# Alias rejection of a charge-sampling mixer

A sampler running at rate $f_s$ acts as a mixer: it carries a tone at $kf_s+d$, with $k$ an integer, to the offset $d$. A charge sampler integrates a current before each reading, and the integration gives the converted tone a different weight from a tone that was at $d$ from the start. One capacitor and two tones are enough to find that weight in closed form. At each **Predict**, write down an answer before reading on.

## 1. Premises and conventions

1. An ideal current source $i(t)$ drives a linear capacitor $C$ without leakage, so the capacitor voltage $u$ obeys $C\,du/dt=i$.
2. Readings are taken at $t_n=nT_s$, where $T_s=1/f_s$, without timing error.
3. The output is the voltage gained over one full period:

$$y_n=u(t_n)-u(t_{n-1})=\frac1C\int_{t_{n-1}}^{t_n}i(t)\,dt. \tag{1}$$

A capacitor that is emptied instantaneously after each reading reaches the same voltage $y_n$ by the next one, so Eq. (1) describes that arrangement too.

Frequencies are in cycles per unit time and carry a sign:

$$f_k=kf_s+d,\qquad 0<d<\frac{f_s}{2},\qquad x=\frac{d}{f_s}.$$

Since the cosine is even, a tone with negative $f_k$ is a physical tone at $|f_k|$ with its phase reversed. Thus $k=+1$ labels the tone at $f_s+d$, and $k=-1$ labels the tone at $f_s-d$.

The **alias ratio** $r_k$ is the output amplitude produced by a tone at $f_k$, divided by the output amplitude produced by a direct tone at $d$ of the same current amplitude. The **rejection** is $L_k=-20\log_{10}r_k$, in decibels.

## 2. One capacitor, two tones

A ratio of two responses needs two inputs, so take a direct tone and one interferer with $k\neq0$:

$$i(t)=I_0\cos(2\pi dt+\varphi_0)+I_k\cos(2\pi f_kt+\varphi_k).$$

> **Predict 1.** Suppose the current itself were read at the instants $t_n$, with no integration. What would $r_k$ be?

At a reading the interferer has advanced through the phase

$$2\pi f_kt_n=2\pi kn+n\theta,\qquad \theta=2\pi x. \tag{2}$$

The term $2\pi kn$ is a whole number of turns and drops out. Both tones then give sequences that advance by $\theta$ per sample, each with its own amplitude unchanged. Point sampling of the current has $r_k=1$: it rejects nothing.

> **Predict 2.** Now let the capacitor integrate, but take no readings yet. For equal currents, which tone produces the larger voltage swing, and by what factor?

Integrating $C\,du/dt=i$ gives

$$u(t)=u_c+\frac{I_0}{2\pi dC}\sin(2\pi dt+\varphi_0)+\frac{I_k}{2\pi f_kC}\sin(2\pi f_kt+\varphi_k), \tag{3}$$

where the constant $u_c$ is fixed by the initial charge. Each tone is divided by its own frequency. Because $|f_k|\ge f_s-d>d$, the direct tone gives the larger swing, by the factor $|f_k|/d$.

> **Predict 3.** Two operations remain: reading $u$ at $t_n$, and subtracting the previous reading. Can either change this factor?

Insert Eq. (2) into Eq. (3):

$$u(t_n)=u_c+\frac{1}{2\pi dC}\left[I_0\sin(n\theta+\varphi_0)+\frac{d}{f_k}I_k\sin(n\theta+\varphi_k)\right].$$

The two sequences now have the same frequency, but each keeps the weight it received in the integration. The subtraction removes $u_c$ and acts on both through the same identity,

$$\sin(n\theta+\varphi)-\sin\big((n-1)\theta+\varphi\big)=2\sin\frac\theta2\,\cos\!\big((n-\tfrac12)\theta+\varphi\big).$$

With the abbreviation $\psi_n=(n-\tfrac12)\theta$, the solution of the model is

$$y_n=\frac{\sin\pi x}{\pi dC}\left[I_0\cos(\psi_n+\varphi_0)+\frac{d}{f_k}I_k\cos(\psi_n+\varphi_k)\right]. \tag{4}$$

Neither operation has changed the factor. The prefactor is nonzero for $0<x<\tfrac12$ and cancels from the ratio of the two amplitudes, leaving

$$\boxed{\,r_k=\frac{d}{|kf_s+d|}\,} \tag{5}$$

No expansion in $d/f_s$ was made. Under the three premises, Eq. (5) holds throughout $0<d<f_s/2$, for every nonzero integer $k$, whatever the capacitance and the phases.

> **Predict 4.** What happens to each tone as $d\to0$? Answer from Eq. (1), then check with Eq. (4).

In that limit the interferer completes $|k|$ whole cycles in each window, so its positive and negative charges cancel. The direct tone becomes a constant current and charges the capacitor throughout the window. In Eq. (4) the two output amplitudes are

$$Y_0=\frac{I_0T_s}{C}\,\frac{\sin\pi x}{\pi x},\qquad Y_k=\frac{I_kT_s}{C}\,\frac{\sin\pi x}{\pi|k+x|}. \tag{6}$$

As $x\to0$, $Y_0$ tends to $I_0T_s/C$ and $Y_k$ tends to zero, as the charge argument requires. The factor $\sin(\pi x)/(\pi x)$ is the droop of the direct response. Equation (5) compares the interferer with the drooped response at $d$; a comparison with the response at zero frequency would give $r_k$ times the droop factor.

## 3. The model with numbers

Take a sample rate of 800 MS/s, so that $T_s$ is 1.25 ns, and a channel that extends from zero to an edge $B$ of 10 MHz. Give each tone a current amplitude $I$ of 0.1 mA, and assume a model capacitance of 2 pF. The voltages below depend on this assumed value, while the ratios do not.

The voltage scale $IT_s/C$ is 62.5 mV. At the channel edge, $d=B$, the normalized offset $x$ is 0.0125 and the droop factor is 0.99974.

> **Predict 5.** Tones at 790 MHz and 810 MHz both land on the channel edge. Are they rejected equally?

They are not, because the lower tone is divided by a smaller frequency in Eq. (3). The table lists the amplitude of $u$ from Eq. (3), the amplitude of $y_n$ from Eq. (6), and the ratio from Eq. (5).

| $k$ | Input frequency (MHz) | Amplitude of $u$ (mV) | Amplitude of $y_n$ (mV) | $1/r_k$ | $L_k$ (dB) |
|---|---|---|---|---|---|
| 0 | 10 | 796 | 62.5 | 1 | 0 |
| −1 | 790 | 10.1 | 0.791 | 79 | 37.95 |
| +1 | 810 | 9.82 | 0.771 | 81 | 38.17 |
| −2 | 1590 | 5.00 | 0.393 | 159 | 44.03 |
| +2 | 1610 | 4.94 | 0.388 | 161 | 44.14 |

The two voltage columns are in the same proportion in every row. Their common ratio is the gain of the subtraction, $2\sin\pi x$, which is 0.0785.

> **Predict 6.** Could processing of the samples remove the alias that is left, without knowledge of the interferer?

Choose $k=-1$, equal phases $\varphi_{-1}=\varphi_0$, and $I_{-1}=I_0(f_s-d)/d$. At the channel edge this interferer is 79 times as strong as the direct tone. Since $d/f_{-1}$ is negative, the bracket in Eq. (4) vanishes for every $n$. The samples are then those of zero input, and no operation on them can tell the two cases apart.

> **Predict 7.** Among all aliases that land in the channel $0<d\le B$, with $B<f_s/2$, which is rejected least?

For $k\ne0$ we have $|f_k|\ge f_s-d$, with equality at $k=-1$. The function $d/(f_s-d)$ increases with $d$, so

$$r_k\le\frac{d}{f_s-d}\le\frac{B}{f_s-B}.$$

The worst case is the tone at $f_s-B$, and the rejection guaranteed over the whole channel is 38.0 dB. Turning the bound around, a required rejection $L_*>0$ is met if and only if

$$\frac{f_s}{B}\ge1+10^{L_*/20}. \tag{7}$$

A requirement of 60 dB would therefore need a rate of at least 10.01 GS/s for the present channel, or a channel edge of at most 0.799 MHz at the present rate.

## 4. Comparison with the general statement

Replace premise 3 by an arbitrary real, absolutely integrable weighting $w(s)$, the same for each sample, where $s$ is the time before the reading. With $j^2=-1$, define

$$y_n=\frac1C\int_{-\infty}^{\infty} w(s)\,i(t_n-s)\,ds,\qquad W(f)=\int_{-\infty}^{\infty} w(s)\,e^{-j2\pi fs}\,ds.$$

Write a tone as the real part of $Ie^{j(2\pi f_kt+\varphi)}$ and use Eq. (2):

$$y_n=\frac IC\,\mathrm{Re}\!\left[W(f_k)\,e^{j(n\theta+\varphi)}\right].$$

Provided $W(d)\neq0$, the general alias ratio is

$$r_k=\left|\frac{W(kf_s+d)}{W(d)}\right|. \tag{8}$$

The output is linear in the current, so any sum of tones is handled term by term with these same weights.

> **Predict 8.** What form must $W$ take for the full-period window, if Eq. (8) is to reproduce the two-tone model?

For a rectangular window, equal to 1 on $0<s<T_w$ and zero elsewhere,

$$W(f)=\frac{1-e^{-j2\pi fT_w}}{j2\pi f}=e^{-j\pi fT_w}\,\frac{\sin\pi fT_w}{\pi f}. \tag{9}$$

In the first form, the denominator is the integration of Eq. (3) and the numerator is the subtraction of two readings. When $T_w=T_s$, the numerator is periodic in $f$ with period $f_s$ and takes the same value at $f_k$ as at $d$. Hence $W(f_k)/W(d)=d/f_k$, which agrees with Eq. (4) in both size and sign.

> **Predict 9.** Shorten the window slightly, to $T_w=DT_s$ with $D<1$, and discard the current in the gap. Do both first aliases get worse?

The numerator now has period $f_s/D$, and Eqs. (8) and (9) give

$$r_k=\frac{d}{|kf_s+d|}\left|\frac{\sin\pi D(k+x)}{\sin\pi Dx}\right|,\qquad \lim_{d\to0}r_k=\left|\frac{\sin\pi Dk}{\pi Dk}\right|. \tag{10}$$

At the channel edge, and in the limit of zero offset, the values are:

| $D$ | $L_{-1}$ at the edge (dB) | $L_{+1}$ at the edge (dB) | $r_{\pm1}$ as $d\to0$ |
|---|---|---|---|
| 1 | 38.0 | 38.2 | 0 |
| 0.99 | 32.8 | 52.5 | 0.0101 |
| 1/2 | 3.8 | 4.0 | 0.637 |

For $D$ equal to 0.99, the first zero of $W$ moves from $f_s$ to $f_s/D$, which is 808.1 MHz. It approaches the upper interferer, whose rejection improves, and recedes from the lower one, whose rejection falls by 5.1 dB. For $D=\tfrac12$, a tone at $f_s$ is integrated over half a cycle, and its ratio is $2/\pi$. The full-period premise is what placed a zero on every nonzero multiple of $f_s$.

The rejection $L_k$ of the first aliases, from Eq. (10), is plotted against the offset $d$ at 800 MS/s for the three windows of the table. With the full period it grows without bound as $d\to0$, whereas it levels off at 39.9 dB for $D$ equal to 0.99 and at 3.9 dB for $D=\tfrac12$. The spike at an offset of 8.1 MHz is the upper alias passing through the displaced zero of $W$.

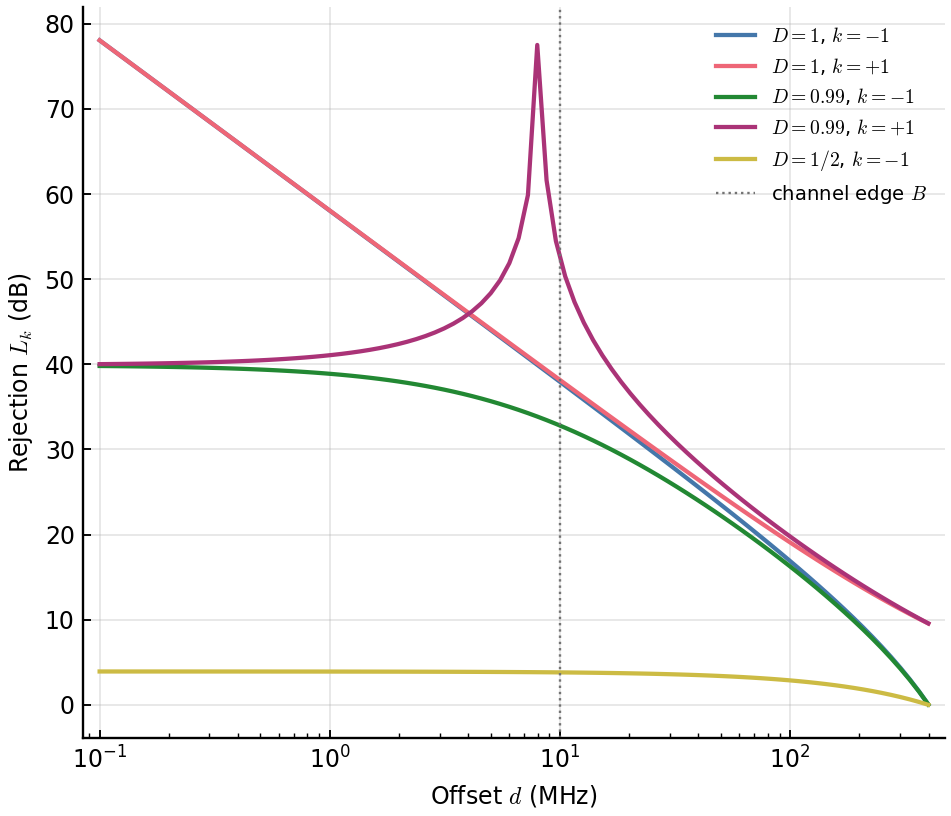

## 5. A check with all aliases at once

Return to the full-period window. Let the current be zero-mean white noise with two-sided spectral density $S$, meaning that its autocorrelation is $S\,\delta(\tau)$.

> **Predict 10.** The direct response droops across the channel. Does the sampled noise spectrum droop too?

Work first in time. Different windows do not overlap, so the $y_n$ are uncorrelated, each with variance $ST_s/C^2$. Uncorrelated samples have a flat spectrum. Spreading this variance over the interval from $-f_s/2$ to $f_s/2$ gives the two-sided density $ST_s^2/C^2$.

Now work in frequency. Noise components at different $f_k$ are uncorrelated, so their powers add at $d$. Equation (5), with $r_0=1$, and the partial-fraction series $\sum_k(k+x)^{-2}=\pi^2/\sin^2\pi x$ give

$$\sum_{k=-\infty}^{\infty}r_k^2=\left(\frac{\pi x}{\sin\pi x}\right)^2. \tag{11}$$

By Eq. (6), the direct band alone contributes the density $(ST_s^2/C^2)\,[\sin(\pi x)/(\pi x)]^2$. Multiplying by Eq. (11) returns $ST_s^2/C^2$, the result found in time. The aliases fill in the power that the droop removes. At the channel edge of the example they add 0.0514 percent to the noise power of the direct band.

## 6. Three further predictions

> **Predict 11.** With the full-period window at 800 MS/s, where does a tone at 1595 MHz land, and how strongly is it rejected?

It lies below $2f_s$, so $k=-2$ and $d$ is 5 MHz, inside the channel. Equation (5) gives $1/r_k$ equal to 319, a rejection of 50.1 dB.

> **Predict 12.** Keep the output rate $f_s$, but let the window span several periods, with a constant weight $w_m$ during period $m$. Does the rejection improve?

Let $W_1$ denote Eq. (9) with $T_w=T_s$. The staircase window is a finite sum of delayed rectangles, so

$$W(f)=W_1(f)\sum_m w_m\,e^{-j2\pi fmT_s}.$$

The sum has the same value at $f_k$ and at $d$. Wherever it is nonzero it cancels from Eq. (8), and Eq. (5) is unchanged.

> **Predict 13.** Use instead a triangular window that rises linearly from 0 to 1 during one period and falls back to 0 during the next. What is $r_k$ now?

This triangle is the convolution of two full-period rectangles, divided by $T_s$. By the convolution theorem $W=W_1^2/T_s$, and Eq. (8) gives

$$r_k=\left(\frac{d}{kf_s+d}\right)^2.$$

Every rejection in decibels doubles. At 800 MS/s, the worst case over the 10 MHz channel rises from 38.0 dB to 75.9 dB.